# Relaxation of a colloid in a double trap: notes on limits and scaling

**On "detailed balance".** Take an overdamped coordinate $x$ on the real line, with diffusivity $D(x)>0$, normalised stationary density $p_s(x)$ and no flux at infinity:

$$\partial_t p=\partial_x\left[Dp_s\,\partial_x(p/p_s)\right].$$

The stationary current vanishes, which is detailed balance here. Averages $\langle\cdot\rangle$ use $p_s$. Observables evolve with $Lg=(Dp_sg')'/p_s$, and partial integration gives $-\langle g\,Lh\rangle=\langle Dg'h'\rangle$. Hence $-L$ is self-adjoint and non-negative. Assume a discrete spectrum $0=\lambda_0<\lambda_1<\dots$ with real orthonormal modes $g_n$, where $g_0=1$.

**On "completely monotone".** For a real observable $f$ of finite, non-zero variance, put $\delta f=f-\langle f\rangle$ and $c_n=\langle g_n\,\delta f\rangle$. Since $c_0=0$, the stationary autocorrelation for $t\ge0$ is

$$C(t)=\langle\delta f\,e^{Lt}\delta f\rangle=\sum_{n\ge1}c_n^2e^{-\lambda_nt}.$$

Term by term, $(-1)^m\,d^mC/dt^m\ge0$ for every $m$ and $t>0$. The weights $w_n=c_n^2/\mathrm{Var}f$ sum to one, and the integral relaxation time is

$$\tau=\int_0^\infty\frac{C(t)}{C(0)}\,dt=\sum_{n\ge1}\frac{w_n}{\lambda_n}.$$

**On removing the spectrum.** The function $\chi=\int_0^\infty e^{Lt}\delta f\,dt$ solves $-L\chi=\delta f$. One integration with zero flux gives

$$Dp_s\chi'=-\psi,\qquad \psi(x)=\int_{-\infty}^x\delta f\,p_s\,dx'.$$

As $\psi$ vanishes at both ends, $\int_0^\infty C\,dt=\int\psi'\chi\,dx=-\int\psi\chi'\,dx$, so

$$\tau=\frac1{\mathrm{Var}f}\int_{-\infty}^{\infty}\frac{\psi^2}{Dp_s}\,dx.\tag{1}$$

**On the two bounds.** The initial decay rate is $\lambda_{\rm eff}=\sum w_n\lambda_n=\langle Df'^2\rangle/\mathrm{Var}f$. The Cauchy–Schwarz inequality gives $\lambda_{\rm eff}\tau\ge(\sum w_n)^2=1$, and $\lambda_n\ge\lambda_1$ gives the other side:

$$1/\lambda_{\rm eff}\le\tau\le1/\lambda_1.\tag{2}$$

The lower bound is reached when $\delta f$ is a single mode, the upper when that mode is $g_1$.

**On counting parameters.** Model the double optical trap by two parabolas of stiffness $k$, centred at $\pm a$ and meeting in a cusp:

$$U(x)=\tfrac12k(|x|-a)^2.$$

With constant friction $\gamma$ and temperature $T$, $D=k_BT/\gamma$ and $p_s\propto e^{-U/k_BT}$. The four parameters $k,\gamma,k_BT,a$ contain three independent dimensions. They supply a length, a time and one pure number:

$$\sigma=\sqrt{k_BT/k},\qquad t_0=\gamma/k,\qquad b=a/\sigma.$$

The barrier is $\Delta U=ka^2/2=k_BT\,b^2/2$. The relaxation time of the position must have the form $\tau_x=t_0F(b)$, so friction rescales time and produces no crossover.

**On evaluating the integral.** Let $\varphi$ be the standard normal density, $\Phi$ its cumulative distribution, $Q=1-\Phi$ and $u=|x|/\sigma-b$. Then $p_s=\varphi(u)/[2\sigma\Phi(b)]$, and Gaussian moments give

$$V\equiv\frac{\mathrm{Var}\,x}{\sigma^2}=1+b^2+b\,\frac{\varphi(b)}{\Phi(b)}.$$

For $f=x$ it follows that $1/\lambda_{\rm eff}=Vt_0$.

Take first $f=\mathrm{sgn}\,x$, which records the occupied trap. Its variance is one and $\psi=-Q(u)/[2\Phi(b)]$, so (1) yields

$$\tau_{\rm sgn}=t_0\frac{J(b)}{\Phi(b)},\qquad J(b)=\int_{-b}^\infty\frac{Q(u)^2}{\varphi(u)}\,du.$$

For $f=x$, $\psi=-\sigma[\varphi(u)+bQ(u)]/[2\Phi(b)]$. Expanding the square and using $\int_{-b}^\infty Q\,du=b\Phi(b)+\varphi(b)$ gives

$$\tau_x=\left(2-\frac1V\right)t_0+\frac{b^2}{V}\,\tau_{\rm sgn}.\tag{3}$$

The first term lies between $t_0$ and $2t_0$ for all $b$. Any growth beyond that comes from the second, which contains the time for changing traps.

**On locating $\lambda_1$.** For $x>0$ a mode obeys $g_{uu}-ug_u+\nu g=0$, with $\nu=\lambda t_0$. The normalisable solution is $e^{u^2/4}\mathcal D_\nu(u)$, where $\mathcal D_\nu$ is the parabolic cylinder function. By Sturm's theorem the modes alternate in parity, so $g_1$ is odd and $\lambda_1t_0$ is the smallest positive root $\nu$ of

$$\mathcal D_\nu(-b)=0.\tag{4}$$

The derivative of a non-constant even mode vanishes at $x=0$ and solves the same equation with $\nu-1$. Its rate therefore exceeds that of an odd mode by $1/t_0$, and $\lambda_n>1/t_0$ for $n\ge2$.

For $f=x$ this implies $1-w_1\le t_0\lambda_{\rm eff}=1/V$. All higher modes together thus add at most $\sigma^2e^{-t/t_0}$ to $C(t)$. Moreover $\tau_x\ge w_1/\lambda_1$ gives $1/\lambda_1\le V\tau_x/(V-1)$. Insert (3), use $V-1\ge b^2$, and apply (2) to $\mathrm{sgn}\,x$:

$$\tau_{\rm sgn}\le\frac1{\lambda_1}\le\tau_{\rm sgn}+\left(2+\frac1{b^2}\right)t_0.\tag{5}$$

**On merging traps, $b\ll1$.** At $b=0$ the position is proportional to $g_1$, and both bounds equal $t_0$. The definite integral $J(0)=\tfrac12\ln2$ gives $\tau_{\rm sgn}=t_0\ln2$, so two observables of the same bead have different integral times.

Inserting $\varphi(b)/\Phi(b)=\sqrt{2/\pi}-2b/\pi+O(b^2)$ in $V$ and (3) gives

$$\frac1{\lambda_{\rm eff}t_0}=1+\sqrt{\frac2\pi}\,b+\left(1-\frac2\pi\right)b^2+O(b^3),$$

$$F=1+\sqrt{\frac2\pi}\,b+\left(1+\ln2-\frac4\pi\right)b^2+O(b^3).$$

Near $\nu=1$, $\mathcal D_\nu(0)\simeq\sqrt{\pi/2}\,(1-\nu)$ and $\mathcal D_\nu'(0)\simeq1$, so (4) gives $1/(\lambda_1t_0)=1+\sqrt{2/\pi}\,b+O(b^2)$. The three times agree through first order. The lower bound separates from $\tau_x$ by $(\ln2-2/\pi)b^2t_0$ at leading order, with a coefficient of 0.0565.

**On separated traps, $b\gg1$.** For negative $u=-v$, write $Q(u)^2=[1-Q(v)]^2$. Since $Q(v)/\varphi(v)<1/v$,

$$J(b)=\sqrt{2\pi}\int_0^be^{v^2/2}\,dv+O(\ln b).$$

Repeated partial integration at the upper limit gives

$$\tau_{\rm sgn}=\tau_A\left[1+b^{-2}+3b^{-4}+O(b^{-6})\right],$$

with the activated time

$$\tau_A=t_0\frac{\sqrt{2\pi}}{b}\,e^{b^2/2}=\frac{\gamma\sqrt{2\pi k_BT}}{a\,k^{3/2}}\,e^{\Delta U/k_BT}.$$

By (5), $1/\lambda_1$ has the same expansion. In (3), $V=1+b^2$ up to exponentially small terms, and the factor $b^2/(1+b^2)$ cancels the first correction:

$$\tau_x=\tau_A\left[1+3b^{-4}+O(b^{-6})\right],\qquad\lambda_1\tau_x\simeq\frac{b^2}{1+b^2}.$$

The position falls short of its upper bound by the fraction $1/(1+b^2)$, the share of its variance that lies within a trap. Its lower bound grows as $(1+b^2)t_0$ and misses the exponential.

**On the crossovers.** The two terms of (3) are equal at $b_\times=$ 1.23, found numerically. This corresponds to a barrier of 0.761 $k_BT$.

The relaxation time $\tau_x$ is plotted against $b$ with its two bounds (2) and the activated time $\tau_A$, all in units of $t_0$, so that no other parameter remains. Well below $b_\times$ the bounds close in on $\tau_x$, while $\tau_A$ is far too large. Above $b_\times$, $\tau_x$ approaches $\tau_A$ and stays just under $1/\lambda_1$, whereas $1/\lambda_{\rm eff}$ falls ever further behind.

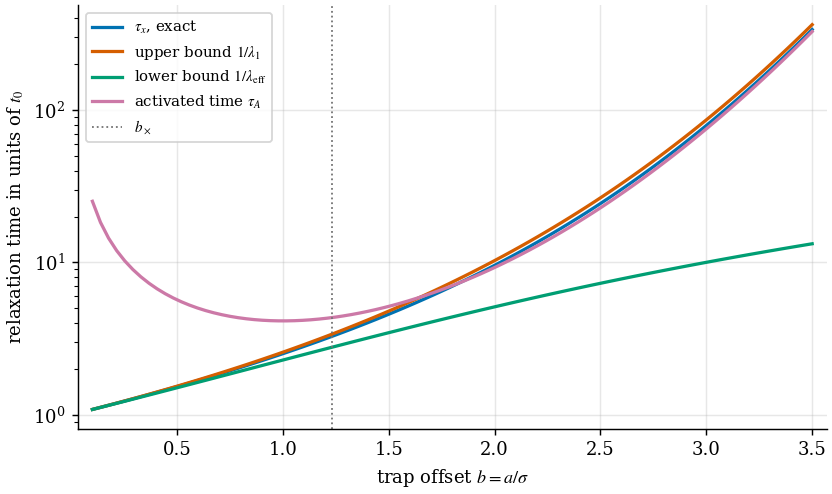

For the separate parameters, define $\alpha=d\ln F/d\ln b$. The expansions above give $\alpha\simeq\sqrt{2/\pi}\,b$ for small $b$ and $\alpha\simeq b^2-1$ for large $b$. Since $b=a\sqrt{k/k_BT}$, the logarithmic slopes of $\tau_x$, each with the other three parameters fixed, are:

| Parameter | Slope | $b\ll1$ | $b\gg1$ |
|---|---|---|---|
| $\gamma$ | $1$ | $1$ | $1$ |
| $a$ | $\alpha$ | $\sqrt{2/\pi}\,b$ | $b^2-1$ |
| $k$ | $\alpha/2-1$ | $-1+b/\sqrt{2\pi}$ | $(b^2-3)/2$ |
| $T$ | $-\alpha/2$ | $-b/\sqrt{2\pi}$ | $(1-b^2)/2$ |

The slope in $k$ changes sign: stiffening weak traps speeds relaxation, while stiffening strong ones slows it by raising the barrier. Numerical minimisation of $\tau_x=(a^2/D)F(b)/b^2$ at fixed $a$ and $D$ gives $b_m=$ 1.51, where $\alpha=2$ and $\tau_x$ is 2.03 times $a^2/D$.

**On magnitudes.** At $T=$ 300 K, assume a bead radius $R$ of 250 nm, a viscosity $\eta$ of 0.001 Pa s and a stiffness of 2.0 × 10⁻⁷ N/m. Stokes's law for slow motion of a sphere in unbounded fluid gives $\gamma=6\pi\eta R$. The model then has $\sigma=$ 144 nm and $t_0=$ 0.0236 s, and $b_\times$ corresponds to $a=$ 178 nm. Equations (3) and (4) give these times for the position:

| $a$ (nm) | $b$ | $1/\lambda_{\rm eff}$ (s) | $\tau_x$ (s) | $1/\lambda_1$ (s) | $\tau_A$ (s) |
|---|---|---|---|---|---|
| 100 | 0.695 | 0.0417 | 0.0434 | 0.0439 | 0.108 |
| 200 | 1.39 | 0.0745 | 0.0935 | 0.0974 | 0.112 |
| 400 | 2.78 | 0.206 | 1.07 | 1.17 | 1.01 |
| 600 | 4.17 | 0.433 | 85.5 | 90.4 | 84.3 |

Every row obeys (2). In the last, $\lambda_1\tau_x=$ 0.946, against the asymptotic value 0.946, while the initial slope of $C$ underestimates $\tau_x$ by a factor of 197. For $a=$ 400 nm, lowering the stiffness to 5.91 × 10⁻⁸ N/m reaches $b_m$ and shortens $\tau_x$ from 1.07 s to 0.370 s.